Half-order hydrogen chain in trimethylgallium pyrolysis

Mechanism and conventions

I treat trimethylgallium, Ga(CH₃)₃ or TMGa, in a well-mixed hydrogen-nitrogen gas at fixed temperature and total pressure. DMGa is Ga(CH₃)₂ and MMGa is GaCH₃. The model has five steps:

(i) TMGa → DMGa + CH₃, rate k₁[TMGa]
(ii) CH₃ + H₂ → CH₄ + H, rate k₂[CH₃][H₂]
(iii) H + TMGa → CH₄ + DMGa, rate k₃[H][TMGa]
(iv) DMGa → MMGa + CH₃, rate k_D[DMGa]
(v) CH₃ + CH₃ → C₂H₆, rate k₄[CH₃]²

Each rate counts reaction events per volume and time. One event of step (v) uses two methyl radicals, so recombination removes methyl at 2k₄[CH₃]². Nitrogen enters no step, and MMGa, methane and ethane do not react further.

I abbreviate the concentrations: g = [TMGa], y = [H₂], m = [CH₃], h = [H], d = [DMGa]. The TMGa loss rate is w. Steps (i) and (iii) both consume TMGa, so

w = k₁g + k₃hg.

The result to be derived is

w = k₁g + k₂y (k₁g/k₄)^(1/2).

The first term is initiation. The second is the hydrogen chain, of order one half in TMGa and order one in H₂.

For numbers I use a model gas at 800 K and 10000 Pa, with a TMGa mole fraction of 0.001 and an H₂ mole fraction of 0.5; the rest is nitrogen. The ideal-gas law gives g = 9.05 × 10¹⁴ cm⁻³ and y = 4.53 × 10¹⁷ cm⁻³. The rate constants are assumed parameters of the model:

k₁ = 0.01 s⁻¹
k₂ = 10⁻¹⁶ cm³ s⁻¹
k₃ = 10⁻¹¹ cm³ s⁻¹
k_D = 10000 s⁻¹
k₄ = 4 × 10⁻¹¹ cm³ s⁻¹

All rates and times computed below belong to this model.

First derivation: species balances

I write one balance for each of the three reactive intermediates, holding g and y fixed:

dm/dt = k₁g − k₂ym + k_D d − 2k₄m²
dh/dt = k₂ym − k₃hg
dd/dt = k₁g + k₃hg − k_D d

In the last line the leading d/dt acts on the concentration d.

At steady state the hydrogen-atom balance gives

k₃hg = k₂ym.

Every hydrogen atom made in step (ii) is used in step (iii). The DMGa balance then gives

k_D d = k₁g + k₃hg = k₁g + k₂ym.

I put this into the methyl balance:

0 = k₁g − k₂ym + (k₁g + k₂ym) − 2k₄m²
0 = 2k₁g − 2k₄m².

The two chain terms cancel, because the methyl radical spent on H₂ comes back through DMGa. The factor 2 in front of k₁g has a definite origin: initiation releases one methyl directly and a second one when its DMGa fragment decomposes. It cancels the 2 of recombination. The positive root is

m = (k₁g/k₄)^(1/2).

With k₃hg = k₂ym the loss rate becomes

w = k₁g + k₂ym = k₁g + k₂y (k₁g/k₄)^(1/2),

which is the result. The constants k₃ and k_D have dropped out. They set the stocks of H and DMGa, but not the flow through them.

In the model gas m = 4.76 × 10¹¹ cm⁻³. Initiation contributes 9.05 × 10¹² cm⁻³ s⁻¹ and the chain 2.15 × 10¹³ cm⁻³ s⁻¹, so w = 3.06 × 10¹³ cm⁻³ s⁻¹.

I check the methyl bookkeeping through the products. Each TMGa that ends as MMGa gives up two methyl groups, so methyl groups leave gallium at 2w. Methane forms at k₂ym + k₃hg = 2k₂ym, and ethane forms at k₄m² = k₁g. Ethane holds two methyl groups, so the products take up 2k₂ym + 2k₁g = 2w. The account closes. It also gives a methane-to-ethane ratio of 2k₂ym/(k₁g), which is 4.76 in the model gas.

Next I check that the radicals reach this state before much TMGa is gone. Adding the three balances gives

d(m + h + d)/dt = 2k₁g − 2k₄m²,

without any steady-state premise. Suppose H and DMGa follow the current methyl concentration, so that h = k₂ym/(k₃g) and d = (k₁g + k₂ym)/k_D. With g and y fixed, the left side is then σ dm/dt, where

σ = 1 + k₂y/(k₃g) + k₂y/k_D.

Let m_s be the steady value found above. The equation reads σ dm/dt = 2k₄(m_s² − m²), and starting from m = 0 its solution is

m(t) = m_s tanh(t/τ), τ = σ/(2k₄m_s).

Thus m rises towards m_s with the time scale τ. In the model gas σ = 1.010 and τ = 0.0265 s. While m is below m_s the loss rate is below its steady value w, so during one τ the fraction of TMGa consumed is less than wτ/g = 8.96 × 10⁻⁴. Holding g fixed during the build-up is consistent with this number.

Hydrogen can be treated in the same way. Step (ii) uses H₂ at k₂ym, which is smaller than w in the steady state. The H₂ consumed in that state is therefore less than the TMGa consumed, and its fraction of the H₂ supply stays below g/y = 0.00200 even when all the TMGa has reacted.

The orders follow by logarithmic differentiation. Let C = k₂y(k₁g/k₄)^(1/2) be the chain term. At fixed rate constants

∂ln w/∂ln y = C/w,
∂ln w/∂ln g = (k₁g + C/2)/w = 1 − C/(2w).

The order in TMGa thus lies between one half and one when both terms are present. The model gas has order 0.648 in TMGa and order 0.704 in H₂.

The TMGa loss rate w and its two terms are plotted against the TMGa mole fraction at 800 K, 10000 Pa and a fixed H₂ mole fraction of 0.5, with the rate constants of the model. On the logarithmic axes the chain term rises with half the slope of the initiation term, and the two cross at a TMGa mole fraction of 0.00566. Below the crossing w bends towards the half-order chain line, above it towards the first-order initiation line.

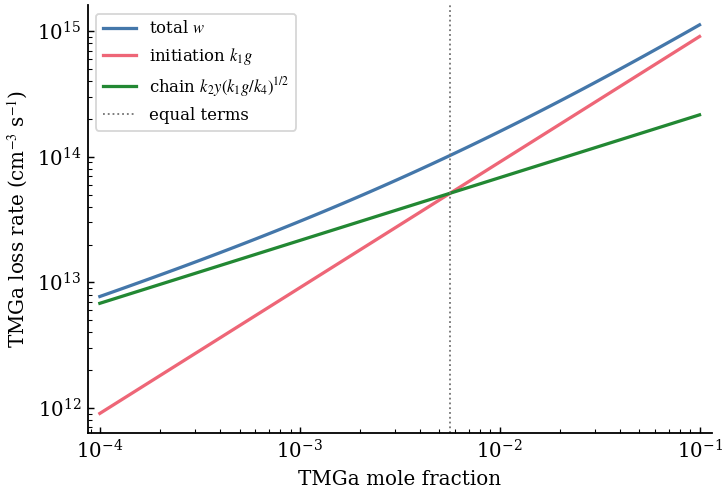

The two terms are equal at

y* = (k₁k₄g)^(1/2)/k₂,

which in the model corresponds to an H₂ mole fraction of 0.210. Replacing nitrogen by hydrogen at fixed g, temperature and total pressure raises w linearly in y, with intercept k₁g, provided the rate constants do not change with the composition.

Second derivation: life histories of single chain carriers

Here I do not solve species balances. I follow one unpaired-electron carrier from birth to removal, and then count how many carriers are born.

A carrier can be a methyl radical, a hydrogen atom or a DMGa radical. Step (ii) turns methyl into H, step (iii) turns H into DMGa, and step (iv) turns DMGa into methyl. Each conversion takes one carrier in and gives one carrier out. Initiation creates two carriers, one as methyl and one as DMGa, so carriers are born at 2k₁g per volume and time.

A methyl carrier has two competing fates. It reacts with H₂ with probability per time

a = k₂y.

For recombination, k₄m² events per volume and time strike 2k₄m² methyl radicals. Divided among m radicals, the probability per time for any one of them is

b = 2k₄m.

I take m as an unknown constant for now. The count itself will determine it.

Mean methyl time. Let T_M be the mean total time that a carrier will still spend as methyl, given that it is methyl now. Its present stay lasts 1/(a + b) on average. With probability a/(a + b) the stay ends in reaction with H₂, and the carrier later returns as methyl. Therefore

T_M = 1/(a + b) + [a/(a + b)] T_M.

Solving,

T_M = 1/b = 1/(2k₄m).

A carrier that is now H or DMGa becomes methyl with probability one, and the time before that does not count as methyl time. Its remaining methyl time has the same mean, 1/b.

Mean number of links. I call each passage through step (iii) a link, because it consumes one TMGa. Let ν be the mean number of links still to come for a carrier that is methyl now. With probability a/(a + b) it becomes H, makes one link, and returns as methyl:

ν = [a/(a + b)] (1 + ν),

so that

ν = a/b = k₂y/(2k₄m).

The same value follows from the full distribution. With p = a/(a + b), the probability of n links is pⁿ(1 − p), and the mean of this distribution is p/(1 − p) = a/b. A carrier born as DMGa first becomes methyl, so it also makes ν links on average.

Counting the population. I now observe a unit volume for a time Θ in the stationary state. The total methyl time accumulated inside the window is mΘ. I can also add it up carrier by carrier:

• Carriers born in the window number 2k₁gΘ, and each brings a mean lifetime total of 1/b.
• Carriers already present at the start add their remaining methyl time, with mean 1/b each.
• Carriers still present at the end have methyl time left that falls outside the window, again with mean 1/b each. This part is subtracted.

The stock of carriers is the same at the start and at the end, so the last two contributions cancel. What remains is

mΘ = 2k₁gΘ/b, or m = 2k₁g/(2k₄m) = k₁g/(k₄m).

This fixes the unknown:

m² = k₁g/k₄.

Counting the TMGa. Each initiation event consumes one TMGa directly and starts two carriers, each of which consumes ν more on average. Per volume and time this gives

w = k₁g (1 + 2ν).

The edges of the window cancel here too. The mean number of links still to come is ν for methyl and DMGa and 1 + ν for H, and the stock of each kind is the same at both ends.

I insert ν:

w = k₁g + 2k₁g · k₂y/(2k₄m) = k₁g + k₂y · k₁g/(k₄m).

The population count says k₁g/(k₄m) = m, so

w = k₁g + k₂ym = k₁g + k₂y (k₁g/k₄)^(1/2).

This is the same result. The half order now has a direct reading. More TMGa starts more carriers, in proportion to g, but it also raises m and shortens each carrier's chain:

ν = k₂y/[2(k₁k₄g)^(1/2)].

The product of a birth rate proportional to g and a chain length proportional to g^(−1/2) leaves g^(1/2).

In the model gas ν = 1.19, and one initiation event leads to the loss of 1 + 2ν = 3.38 TMGa molecules in total, counting the first.

What each route assumes

Both routes share the mechanism. They take steps (i) to (v) as complete, irreversible and homogeneous, with no radical loss at walls. They also take g and y as constant while the radicals adjust. Their agreement therefore tests the algebra and the counting, not the choice of steps.

The first route assumes in addition:

• Deterministic mass-action rate laws hold for the mean concentrations.
• The time derivatives of m, h and d each vanish. No ordering of k₃ and k_D is needed for the steady result.
• The estimate of the build-up time needs one more premise, that H and DMGa follow methyl without delay.

The second route assumes in addition:

• A carrier has no memory. Its next step depends on what it is now, not on its past.
• Every methyl radical meets recombination partners at the mean concentration m. The two radicals from one initiation event have no raised chance of finding each other.
• The mean stock of each kind of carrier is stationary over the window.

The second route does not need different carriers to have independent lifetimes. Recombination ends two lives at once, but the mean of a sum is the sum of the means even when its terms are correlated.

The convention for k₄ matters in both. If a constant k₄′ is defined so that methyl disappears at k₄′m², then k₄′ = 2k₄ and the chain term reads k₂y(2k₁g/k₄′)^(1/2).

Both routes also rest on the complete return of methyl from DMGa. To see what this premise does, I let a DMGa radical release methyl with probability f and otherwise leave the chain through a first-order sink. DMGa still forms at k₁g + k₂ym, but it returns f times that amount as methyl. The methyl balance becomes

(1 + f)k₁g − (1 − f)k₂ym − 2k₄m² = 0,

with the positive root

m = {−(1 − f)k₂y + [(1 − f)²k₂²y² + 8(1 + f)k₁k₄g]^(1/2)}/(4k₄).

The loss rate is still w = k₁g + k₂ym. At f = 1 the linear term vanishes and m = (k₁g/k₄)^(1/2) returns. For f < 1 and y > 0, letting g go to zero makes the linear term dominate recombination, and

m → (1 + f)k₁g/[(1 − f)k₂y], w → 2k₁g/(1 − f).

The chain is then first order in TMGa and the total loss rate no longer depends on H₂. The half order thus requires that carriers end in pairs. With an assumed f = 0.9 the model gas gives w = 2.88 × 10¹³ cm⁻³ s⁻¹, compared with 3.06 × 10¹³ cm⁻³ s⁻¹ for complete return.